Question: Why does a quadrupole get 1/3 in the force but 2/3 in the torque?

A dipole in an electrostatic field feels the force (μ·∇)E and the torque μ × E. For a quadrupole the force carries a factor 1/3 and the torque a factor 2/3. Where do these factors come from, what are they at higher rank, and what happens to the torque if I move the origin? I would like to get from there to the librational (rocking) frequency of N₂ next to a cation.

Answer

The traceless moment of rank n carries 1/(2n−1)!! in the force and n/(2n−1)!! in the torque. Here (2n−1)!! = 1·3·…·(2n−1), with (−1)!! = 1. The seven problems below derive this and apply it.

Conventions

Units are SI. The molecule is a rigid, unpolarizable set of point charges qᵢ. Inside a sum Σᵢ, r is the position of charge i measured from an origin O. Repeated Cartesian indices are summed, δ_ab is the Kronecker delta, and ε_abc is the Levi-Civita symbol with ε_xyz = 1.

The external field E is electrostatic. Its sources lie outside a sphere about O that encloses the molecule, so its Taylor series converges at every charge. The symbols E_a, E_ab = ∂_b E_a, E_abc = ∂_c ∂_b E_a, … denote values at O.

The moments follow Buckingham's traceless convention. With n indices a…b,

ξ⁽ⁿ⁾_a…b = [(−1)ⁿ/n!] Σᵢ qᵢ r²ⁿ⁺¹ ∂_a…∂_b (1/r).   (1)

Ranks 0 to 3 are the charge, dipole, quadrupole and octopole:

q = Σᵢ qᵢ
μ_a = Σᵢ qᵢ r_a
Θ_ab = (1/2) Σᵢ qᵢ (3 r_a r_b − r² δ_ab)
Ω_abc = (1/2) Σᵢ qᵢ [5 r_a r_b r_c − r² (r_a δ_bc + r_b δ_ac + r_c δ_ab)]

Problem 1. Show that the field tensors E_ab… are symmetric and traceless. Then relate ξ⁽ⁿ⁾ to the plain moment M⁽ⁿ⁾_a…b = Σᵢ qᵢ r_a…r_b.

Solution. With E = −∇φ we have E_ab… = −∂_a ∂_b…φ, which is symmetric in all indices. The field has no sources near O, so ∇²φ = 0 there, and contracting any two indices gives zero.

In (1), a derivative acting on a power of r gives ∂_a r⁻ᵖ = −p r_a r⁻ᵖ⁻², while one acting on a component r_b gives δ_ab. The single term without a delta collects the factors p = 1, 3, …, 2n−1 and the sign (−1)ⁿ. Hence

M⁽ⁿ⁾/n! = ξ⁽ⁿ⁾/(2n−1)!! + (δ terms),   (2)

where each δ term contains a Kronecker delta on two of the n indices.

Problem 2. Find the total force.

Solution. Expand the field at each charge about O:

F_a = Σᵢ qᵢ E_a(r) = Σₙ (1/n!) M⁽ⁿ⁾_b…d E_ab…d,   n = 0, 1, 2, …

Insert (2). Every δ term contracts two indices of the field tensor and vanishes by Problem 1. Rank n therefore has the coefficient 1/(2n−1)!!:

F_a = q E_a + μ_b E_ab + (1/3) Θ_bc E_abc + (1/15) Ω_bcd E_abcd + …   (3)

Problem 3. Find the torque about O.

Solution. Start from Γ_a = ε_abc Σᵢ qᵢ r_b E_c(r). The lever arm supplies one factor of r, so the moment of rank n pairs with the Taylor term of order n−1:

Γ_a = ε_abc Σₙ [1/(n−1)!] M⁽ⁿ⁾_bd…f E_cd…f,   n = 1, 2, 3, …

Inserting (2) now produces two kinds of δ term. A delta on two of the indices d…f takes a trace of the field tensor and gives zero. A delta joining b to one of d…f leaves ε_abc E_cb…, which is zero because ε is antisymmetric in b and c while the field tensor is symmetric.

What remains has the coefficient n!/[(n−1)! (2n−1)!!] = n/(2n−1)!!:

Γ_a = ε_abc [μ_b E_c + (2/3) Θ_bd E_cd + (1/5) Ω_bde E_cde + …].   (4)

The next coefficient is 4/105. The extra factor n relative to (3) is the ratio n!/(n−1)! of the two Taylor denominators. For n = 2 it turns 1/3 into 2/3.

Problem 4. Move the origin to O′ = O + s. How do the force and the torque change?

Solution. The force fᵢ on each charge is unchanged, and its lever arm becomes r − s. Summing fᵢ and (r − s) × fᵢ gives

F′ = F,   Γ′ = Γ − s × F.   (5)

The torque is thus independent of the origin if and only if F = 0.

Equation (5) holds for any s, because it uses the sums over charges. If O′ also meets the convergence premise, the complete series (3) and (4), with moments and field tensors taken at O′, sum to F′ and Γ′.

Cutting the series at a fixed rank can break (5). A single charge q at O has Γ′ = −q s × E(O). Its dipole about O′ is μ′ = −q s, so the dipole term gives −q s × E(O′). The higher ranks supply the difference.

Problem 5. A linear molecule has its charges at r = λᵢ u, with u = (sin θ, 0, cos θ). A point cation of charge Q sits at −R w, where w = (0, 0, 1) and R exceeds every |λᵢ|. Find the quadrupole terms of the force and torque, and check them against (5).

Solution. The quadrupole tensor is

Θ_ab = Θ (3 u_a u_b − δ_ab)/2,   Θ = Σᵢ qᵢ λᵢ².

With K = Q/(4πε₀), differentiating the Coulomb field gives

E_a = K w_a/R²
E_ab = K (δ_ab − 3 w_a w_b)/R³
E_abc = K [15 w_a w_b w_c − 3 (w_a δ_bc + w_b δ_ac + w_c δ_ab)]/R⁴.

The δ_ab in Θ_ab drops out as before. Equation (3) leaves (Θ/2) u_b u_c E_abc, which is

F = [KΘ/(2R⁴)] [(15 cos²θ − 3) w − 6 cos θ u].

Its nonzero components are

F_x = −3KΘ sin θ cos θ/R⁴,   F_z = 3KΘ (3 cos²θ − 1)/(2R⁴).   (6)

Equation (4) leaves Θ ε_abc u_b u_d E_cd, which is Γ = −3KΘ cos θ (u × w)/R³. Since u × w = (0, −sin θ, 0),

Γ_y = 3KΘ sin θ cos θ/R³.   (7)

A positive Γ_y increases θ. For QΘ < 0 this torque turns the molecular axis toward the line through the cation, and for QΘ > 0 it turns the axis perpendicular to that line.

For the check, every Coulomb force acts along a line through the cation, so the torque about the cation is zero. With s = −R w, equation (5) then demands

Γ_y + R F_x = 0.   (8)

The terms (6) and (7) satisfy this. A torque about the molecular centre is therefore accompanied by a sideways force on that centre.

Problem 6. For small θ, find the torque of every rank. Sum the series for a molecule with charges Θ/(2ℓ²) at λ = ±ℓ and −Θ/ℓ² at O.

Solution. For charges on the axis, M⁽ⁿ⁾_a…b = ξₙ u_a…u_b with ξₙ = Σᵢ qᵢ λᵢⁿ. By Problem 3, the rank-n term of (4) equals

Γ⁽ⁿ⁾ = [ξₙ/(n−1)!] u × (u·∇)ⁿ⁻¹ E.

This is ξₙ times the coefficient of λⁿ⁻¹ in

u × E(λu) = K R (u × w)/|R w + λu|³.

To first order in θ, the y component of that expression is −KRθ/(R + λ)³. The binomial series

(1 + λ/R)⁻³ = Σₙ [n(n+1)/2] (−λ/R)ⁿ⁻¹,   n = 1, 2, 3, …

then gives

Γ_y⁽ⁿ⁾ = (−1)ⁿ n(n+1) K ξₙ θ/(2Rⁿ⁺¹).   (9)

For n = 2 this is the small-angle form of (7).

The three-charge molecule is neutral, its odd moments vanish, and ξₙ = Θ ℓⁿ⁻² for even n ≥ 2. Write Γ_y = −kθ and η = ℓ/R < 1. Summing (9) gives the angular stiffness

k = −(KΘ/R³) (3 + 10η² + 21η⁴ + …).

By the same binomial series the bracket equals [(1 − η)⁻³ − (1 + η)⁻³]/(2η), so

k = k₂ g,   k₂ = −3KΘ/R³,   g = (1 + η²/3)/(1 − η²)³.   (10)

Here k₂ is the quadrupole stiffness, and g accounts for all higher ranks of this model.

Problem 7. Model N₂ by the three charges of Problem 6, with masses m = 14 amu at λ = ±ℓ. Assume a bond length 2ℓ = 1.1 Å and a quadrupole moment Θ = −1.0 e a₀², where e is the elementary charge and a₀ the Bohr radius. The cation has charge Q = e and mass m_c = 23 amu. Assume that a constraint force along the line from the cation to O holds their distance at R = 3.0 Å. Find the classical frequency of small librations of the free pair about the collinear arrangement at rest.

Solution. Since QΘ < 0, equation (10) gives k > 0, and the collinear arrangement is stable. The point O is the molecule's centre of mass, and the moment of inertia about it is I = 2mℓ². The motion of O relative to the cation has the reduced mass m_r = 2m m_c/(2m + m_c).

Take a plane that contains the equilibrium axis. Let ψ and χ be the angles of u and w from that axis, so that θ = ψ − χ, and let F_x be the force component perpendicular to w. The constraint force has no such component and exerts no torque about O. The torque turns the molecule, and by (8) the sideways force turns the line of centres the opposite way:

I d²ψ/dt² = Γ_y = −kθ
m_r R² d²χ/dt² = R F_x = +kθ.

Divide each equation by its moment of inertia and subtract. The result is d²θ/dt² = −ω²θ, with

ω² = −(3KΘ/R³) g [1/I + 1/(m_r R²)].   (11)

By axial symmetry the perpendicular plane gives the same frequency, so the libration is doubly degenerate. If both the cation and O are held fixed, χ stays zero and ω² = k/I.

The assumed parameters give

η = 0.183,   g = 1.120
k₂ = 0.448 eV/rad²,   k = 0.502 eV/rad²
I = 8.47 amu Å²,   m_r R² = 114 amu Å².

The wavenumbers ω/(2πc), with c the speed of light, are:

Quadrupole torque, centres fixed: 120 cm⁻¹
All ranks, centres fixed: 127 cm⁻¹
All ranks, free pair: 132 cm⁻¹

The ranks above the quadrupole raise the frequency by 5.9 %, and the motion driven by the sideways force raises it by a further 3.7 %. These values belong to the rigid three-charge model of N₂, which librates next to the cation at ω/(2π) = 3.95 THz.

The libration wavenumber ω/(2πc) is plotted against the distance R for the three cases, with the masses, 2ℓ = 1.1 Å and Θ = −1.0 e a₀² held fixed and the assumed R = 3.0 Å marked. The quadrupole torque alone gives a wavenumber that falls as 1/√(R³). The higher ranks and the motion driven by the sideways force both raise it, by fractions that are of order (ℓ/R)² at large R, so the curves separate close to the cation and merge far from it.

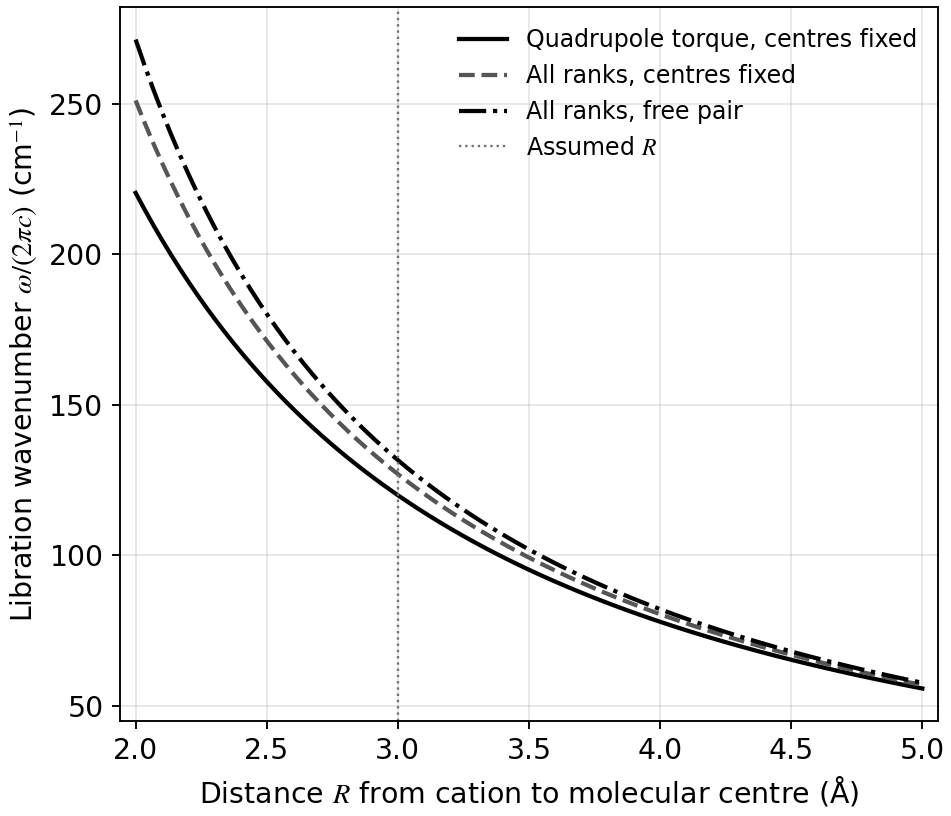

